1. Premises and conventions

I want the ratio K of the time-averaged power lost in a conductor covered with metal nodules to the power lost in the same conductor with a bare flat surface. I work in SI units. Every field is the real part of a complex amplitude times exp(−iωt), with ω = 2πf. Amplitudes are peak values, so the time average of the product of two fields with amplitudes X and Y is ½ Re(XY*), where the star means complex conjugation. My premises are these.

P1. The flat conductor and the nodules are made of one homogeneous metal, which obeys the local Ohm law J = σE with a real conductivity σ. I drop the displacement current in the metal. The surrounding dielectric is lossless, with permittivity ε and ωε ≪ σ. The permeability is μ₀ everywhere.

P2. The flat conductor fills the half-space y < 0. Above it the applied magnetic field is uniform and tangential, directed along z, with real amplitude H₀. I compare the bare and the covered conductor at the same H₀.

P3. The nodules are N spheres of radius a above a flat area A, with their centres at a height d. They are isolated: they touch neither the plane nor one another, each responds to the applied field alone, and the flat conductor keeps the loss it has without them. Terms that involve two different spheres are thereby dropped. I work out the leading terms that couple a sphere to the plane in section 7.

P4. Both a and d are much smaller than the wavelength in the dielectric, λ = 2π/(ω√(μ₀ε)), so I treat the magnetic field outside the metal as quasi-static, ∇×H = 0. I take the curl-free part of the applied electric field to be uniform over a sphere, with an amplitude Eₐ no larger than the plane-wave value √(μ₀/ε) H₀.

P5. The skin depth δ, defined in the next section, is much smaller than a. I do not use this premise in sections 2 to 4, so that I can also find the correction for a finite δ/a.

2. The flat surface

By P1, Ampère's and Faraday's laws in the metal read

∇×H = σE,   ∇×E = iωμ₀H.   (1)

The divergence of these equations shows that both fields are divergence-free there. I take the curl of the first, insert the second and use ∇×∇×H = −∇²H. This gives

∇²H + k²H = 0,   k² = iωμ₀σ.   (2)

I choose the root with positive imaginary part and write it as

k = (1 + i)/δ,   δ = √(2/(ωμ₀σ)).   (3)

Under the bare plane the field depends on y alone. The tangential H is continuous at y = 0, because a finite conductivity supports no current sheet of zero thickness. The solution of (2) that equals H₀ at the surface and decays as y → −∞ is

H_z = H₀ exp(−iky),   J_x = ∂H_z/∂y = −ikH₀ exp(−iky).

The integral of J_x over the depth is H₀, so H₀ is also the current per unit width. Comparing at equal H₀ therefore means comparing at equal current.

The mean Joule heat per unit volume is |J|²/(2σ). Since |k|² = 2/δ² and |exp(−iky)|² = exp(2y/δ), it equals (H₀²/(σδ²)) exp(2y/δ). The integral of the exponential from −∞ to 0 is δ/2, so the area A dissipates

P_flat = ½ Rₛ H₀² A,   Rₛ = 1/(σδ) = ωμ₀δ/2.   (4)

The two forms of the surface resistance Rₛ are equal by (3). On a curved surface, or in a nonuniform field, I shall use the surface-impedance rule: if the radius of curvature and the length over which the field varies are both much larger than δ, the loss per unit area is ½Rₛ|Hₜ|² to leading order, with Hₜ the local tangential field.

3. The field of one sphere

I put the origin at the centre of a sphere and use spherical coordinates r, θ, φ with the polar axis along the applied field. By Faraday's law the uniform field H₀ is accompanied by a circulating electric field E_φ = ½ iωμ₀H₀ r sin θ. What remains of the applied electric field has no curl, and I treat it in section 6. The circulating field is tangent to the sphere, so it drives no charge onto the surface. I look for a total field of the same angular form,

E_φ = iωμ₀ U(r) sin θ,

with the other components zero. Faraday's law then gives the magnetic field, inside and outside:

H_r = (2U/r) cos θ,   H_θ = −(1/r)(rU)′ sin θ,   (5)

where the prime is d/dr. The curl of this field has a φ component alone,

(∇×H)_φ = −[U″ + 2U′/r − 2U/r²] sin θ.

Inside the sphere this must equal σE_φ = k²U sin θ, and outside it must vanish by P4. Hence

U″ + 2U′/r − 2U/r² + k²U = 0 for r < a,   (6)

and the same equation without the k² term holds for r > a.

Outside, the two solutions are r and 1/r². The coefficient of r is fixed by the requirement that (5) tend to the applied field at large r, and I write

U = H₀r/2 + m/(4πr²) for r > a.   (7)

Put into (5), the first term gives H_r = H₀ cos θ and H_θ = −H₀ sin θ, which is the uniform field. The second gives H_r = 2m cos θ/(4πr³) and H_θ = m sin θ/(4πr³), which is the field of a magnetic dipole of moment m along z.

Inside, (6) is the spherical Bessel equation of order 1. Its solution that stays finite at the centre is

U = C j₁(kr),   j₁(s) = (sin s)/s² − (cos s)/s.   (8)

Differentiating s j₁(s) = (sin s)/s − cos s gives (s j₁)′ = sin s − j₁(s), which I need for the matching. I introduce

u = a/δ,   w = ka = (1 + i)u.

The tangential fields E_φ and H_θ are continuous at r = a, so U and (rU)′ are continuous. By (5) the continuity of H_r then follows. The two conditions are

C j₁(w) = H₀a/2 + m/(4πa²),

C [sin w − j₁(w)] = H₀a − m/(4πa²).

Adding them removes m and leaves C sin w = 3H₀a/2. Because w is not real, sin w is not zero and I may divide by it. Putting C back into the first condition gives m:

C = 3H₀a/(2 sin w),   m = 2πa³H₀(3g − 1),   (9)

where

g = j₁(w)/sin w = 1/w² − (cot w)/w.   (10)

The tangential fields on the surface of the sphere are therefore

E_φ = (3/2) iωμ₀aH₀ g sin θ,   H_θ = −(3/2) H₀(1 − g) sin θ.   (11)

4. The power absorbed by one sphere

In a time-harmonic steady state the mean stored energy is constant. By Poynting's theorem the mean Joule heat in the sphere then equals the mean energy flux into it. The outward radial component of E×H* is −E_φH_θ*, so the absorbed power is

P₁ = ½ Re ∮ E_φ H_θ* dS.

Both fields in (11) vary as sin θ, and the angular integral is

∮ sin²θ dS = 2πa² ∫ sin³θ dθ = 8πa²/3,   (12)

with θ running from 0 to π. Inserting (11), I get

P₁ = ½ · (8πa²/3) · (9/4) ωμ₀aH₀² Re[−i(g − |g|²)].

The term |g|² is real, so after multiplication by −i it has no real part, while Re(−ig) = Im g. Thus

P₁ = 3πa³ωμ₀H₀² Im g.   (13)

By (9) this can also be written P₁ = ½ωμ₀H₀ Im m: the absorption comes from the part of the induced moment that is in quadrature with the applied field.

To find Im g I use w² = 2iu², 1/w = (1 − i)/(2u) and the cotangent of a complex argument,

cot w = (sin 2u − i sinh 2u)/(cosh 2u − cos 2u).

The first term of (10) has the imaginary part −1/(2u²). In the second term, the product (1 − i)(sin 2u − i sinh 2u) has the imaginary part −(sinh 2u + sin 2u), and the minus sign in (10) reverses it. So Im g = F(u)/(2u), with

F(u) = (sinh 2u + sin 2u)/(cosh 2u − cos 2u) − 1/u.   (14)

In (13) I now have the factor ωμ₀a/(2u) = ωμ₀δ/2, which is Rₛ by (4). The result for one sphere, at any ratio of a to δ, is

P₁ = 3πa² Rₛ H₀² F(u).   (15)

I check the sign and the factor where the answer can be found without solving (6). For small w the expansion of (10) is g = 1/3 + w²/45 + …, so Im g → 2u²/45 and F → 4u³/45. With (3) and (4), equation (15) becomes P₁ = πσω²μ₀²H₀²a⁵/15. In this limit m/(a³H₀) tends to zero by (9), and the electric field in the sphere is the applied one, of magnitude ½ωμ₀H₀ r sin θ. Integrating ½σ|E|² over the volume gives (σω²μ₀²H₀²/8)(8π/3)(a⁵/5), which is the same expression.

5. The thin-skin limit

To apply P5 I separate the exponentially small part of (14). Since sinh 2u − cosh 2u = −exp(−2u),

F(u) = 1 − 1/u + η(u),

η(u) = [sin 2u + cos 2u − exp(−2u)]/(cosh 2u − cos 2u).   (16)

The numerator of η is at most √2 + exp(−2u) in magnitude and the denominator is at least cosh 2u − 1. For large u, therefore, η is of order exp(−2u), and F tends to 1 with the leading correction −δ/a. In the limit,

P₁ = 3πa² Rₛ H₀²   (δ ≪ a).   (17)

The surface-impedance rule gives a second route to this coefficient. As u grows, cot w tends to −i, so g tends to zero by (10). Equations (9) and (11) then become

m = −2πa³H₀,   H_θ = −(3/2) H₀ sin θ.   (18)

The induced moment opposes the applied field, the normal field on the surface vanishes, and the tangential field at the equator is 3/2 times the applied one. With (12), the rule gives

P₁ = ½Rₛ · (9/4)H₀² · 8πa²/3 = ½RₛH₀² · 6πa²,

in agreement with (17). Comparison with (4) shows that one sphere dissipates as much as a flat area 6πa². This is its own surface area, 4πa², multiplied by the mean of |H_θ|²/H₀² over that surface, which is (9/4)(2/3) = 3/2.

6. The curl-free electric field

I still have to account for the uniform field Eₐ of P4. Since ωε ≪ σ, the sphere screens it as a conductor does in electrostatics, with the surface charge density 3εEₐ cos ϑ. Here ϑ is the angle from the direction of that field. Integrating over the cap between 0 and ϑ, I find that the cap holds the charge 3πεEₐa² sin²ϑ.

This charge oscillates, so a current of ω times its amplitude crosses the rim of the cap. The rim has the length 2πa sin ϑ, and for δ ≪ a the current flows in the skin. The current per unit length of rim thus has the magnitude

Jₛ = (3/2) ωεaEₐ sin ϑ.

A skin current Jₛ dissipates ½RₛJₛ² per unit area, because the current per unit width equals the tangential field, as in section 2. The integral (12) gives the power P_E = 3πa²Rₛ(ωεaEₐ)².

The two current patterns do not interfere in the total loss. With n the outward normal, the eddy current is proportional to the vector product of the z direction with n, and it reverses under n → −n. The charging current is proportional to the tangential part of a fixed vector, and it is unchanged under n → −n. Their scalar product is odd and integrates to zero over the sphere. Dividing P_E by (17) and using the bound on Eₐ in P4, I obtain

P_E/P₁ = (ωεaEₐ/H₀)² ≤ (2πa/λ)².   (19)

The electric absorption therefore drops out in the limit a ≪ λ, and I omit it from here on.

7. Coupling between a sphere and the plane

P3 lets me add the losses of the spheres to an unchanged flat loss. To see what this requires of the height d, I calculate how the dipole (18) of one sphere acts on the plane and back on itself. I return to Cartesian coordinates, with the centre of the sphere at x = z = 0, y = d.

For δ ≪ d the plane admits no normal magnetic field, to leading order in δ/d. An image dipole at y = −d, with the same moment m and the same direction, meets this condition: on the plane the normal fields of the two dipoles cancel and their tangential fields add. With polar coordinates in the plane, z = ρ cos χ and x = ρ sin χ, the added tangential field is h = −∇Ψ, where the gradient is taken in the plane and

Ψ = (m/2π) p(ρ) cos χ,   p(ρ) = ρ/(ρ² + d²)^(3/2).

By the surface-impedance rule the loss in the plane changes by

ΔP = ½Rₛ ∫ [2H₀ Re h_z + |h|²] dS.   (20)

The first term is the integral of a derivative. Over a disc of radius L the divergence theorem turns it into an integral around the rim,

∫ h_z dS = −∮ Ψ cos χ L dχ = −mL²/[2(L² + d²)^(3/2)],

which tends to zero as L → ∞. There is thus no change of the flat loss linear in m. The same integral shows that the dipole adds nothing to the current of the plane when that current is integrated over the whole surface.

In the second term of (20), the integrals of cos²χ and sin²χ each give π, so

∫ |h|² dS = (|m|²/4π) ∫ (p′² + p²/ρ²) ρ dρ,

with ρ running from 0 to ∞ and the prime now meaning d/dρ. From p′ = (d² − 2ρ²)/(ρ² + d²)^(5/2) I get

p′² + p²/ρ² = (2d⁴ − 2d²ρ² + 5ρ⁴)/(ρ² + d²)⁵.

The substitution t = ρ²/d² turns the radial integral into 1/(2d⁴) times the integral of (2 − 2t + 5t²)/(1 + t)⁵ from 0 to ∞. That integral is 2/4 − 2/12 + 5/12 = 3/4. Hence ∫|h|² dS = 3|m|²/(32πd⁴), and with (17) and (18)

ΔP/P₁ = (a/d)⁴/16.   (21)

The image also acts on the sphere. It lies at a distance 2d, at right angles to m, so its field at the centre is −m/(4π(2d)³) = H₀a³/(16d³), parallel to the applied field. The absorption goes as the square of the exciting field, and to leading order it changes by

ΔP₁/P₁ = (a/d)³/8.   (22)

Both (21) and (22) vanish as a/d → 0. In this limit the sphere and the plane dissipate independently, as P3 takes them to do.

8. The loss ratio

By P3 the total loss over the area A is P_flat + NP₁. I divide by P_flat and insert (4) and (15). The common factor RₛH₀² cancels, and

K = 1 + (6πNa²/A) F(a/δ).   (23)

This is the result under P1 to P4, with the eddy currents as the loss of the spheres. Adding P5 sets F = 1 and gives the thin-skin ratio

K∞ = 1 + 6πNa²/A.   (24)

Its range of validity is that of its premises: isolated spheres of the same ohmic metal as the plane, a uniform tangential field, and δ ≪ a ≪ λ.

Equation (24) contains neither the frequency nor the conductivity, because the losses of sphere and plane are both proportional to Rₛ. The added loss is 3/2 times the ratio of the total sphere surface, 4πNa², to the flat area. Since H₀ is the current per unit width, the covered conductor has the effective surface resistance KRₛ. In the thin-skin limit this grows as √f, as it does for the bare plane. Keeping the term −δ/a of (16), dropping η and using Rₛδ = 1/σ, I find

KRₛ ≈ K∞Rₛ − 6πNa/(σA),   (25)

so the leading correction lowers the effective surface resistance by an amount independent of frequency.

9. Numerical illustration

I take copper nodules of radius a = 1 µm, with N = 2 on each A = 100 µm², at f = 50 GHz. I represent the copper by a model metal with an assumed conductivity σ = 6.0 × 10⁷ S/m. I treat the nodules as isolated spheres at an assumed height d = 3 µm, in a dielectric of assumed relative permittivity 4. The figures that follow belong to this model.

Equations (3) and (4) give δ = 0.291 µm and Rₛ = 0.0574 Ω. The ratio ωε/σ of P1 is 1.9 × 10⁻⁷. The wavelength is λ = 3.00 mm, so the bound (19) on the electric absorption is 4.4 × 10⁻⁶ of the eddy absorption. The couplings to the plane, (21) and (22), are 7.7 × 10⁻⁴ and 0.0046. Evaluated with these thin-skin expressions, the three terms together are below 1 percent of the loss of a sphere.

The spheres have a total surface of 4πNa²/A = 0.251 times the flat area, and the thin-skin formula (24) gives

K∞ = 1 + 0.377 = 1.377.

The radius is u = 3.44 skin depths, so I also evaluate the correction for finite δ/a. In (16), 1/u = 0.2906 and η = 0.0029, which give F = 0.7123. Equation (23) then yields

K = 1 + 0.377 × 0.712 = 1.269,

and the effective surface resistance is KRₛ = 0.0728 Ω. At 50 GHz the nodules of this model raise the conductor loss by 26.9 percent, which is less than the 37.7 percent of the thin-skin limit.

The loss ratio climbs toward K∞ only slowly, because the remaining gap closes as δ/a, that is, as 1/√f. The figure shows this by plotting K from (23) against frequency for the same isolated spheres, with a = 1 µm and with N/A and σ held fixed, together with the limit (24) and the ratio given by (25). The leading correction follows the full result closely once the radius exceeds about three skin depths, but below 4.2 GHz, where δ exceeds a, it falls under 1, while the full result stays above 1.

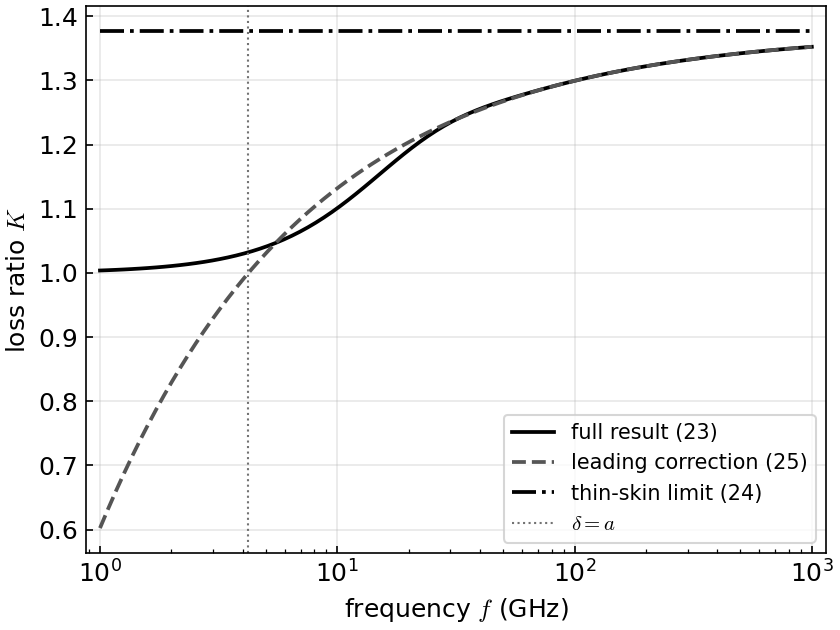

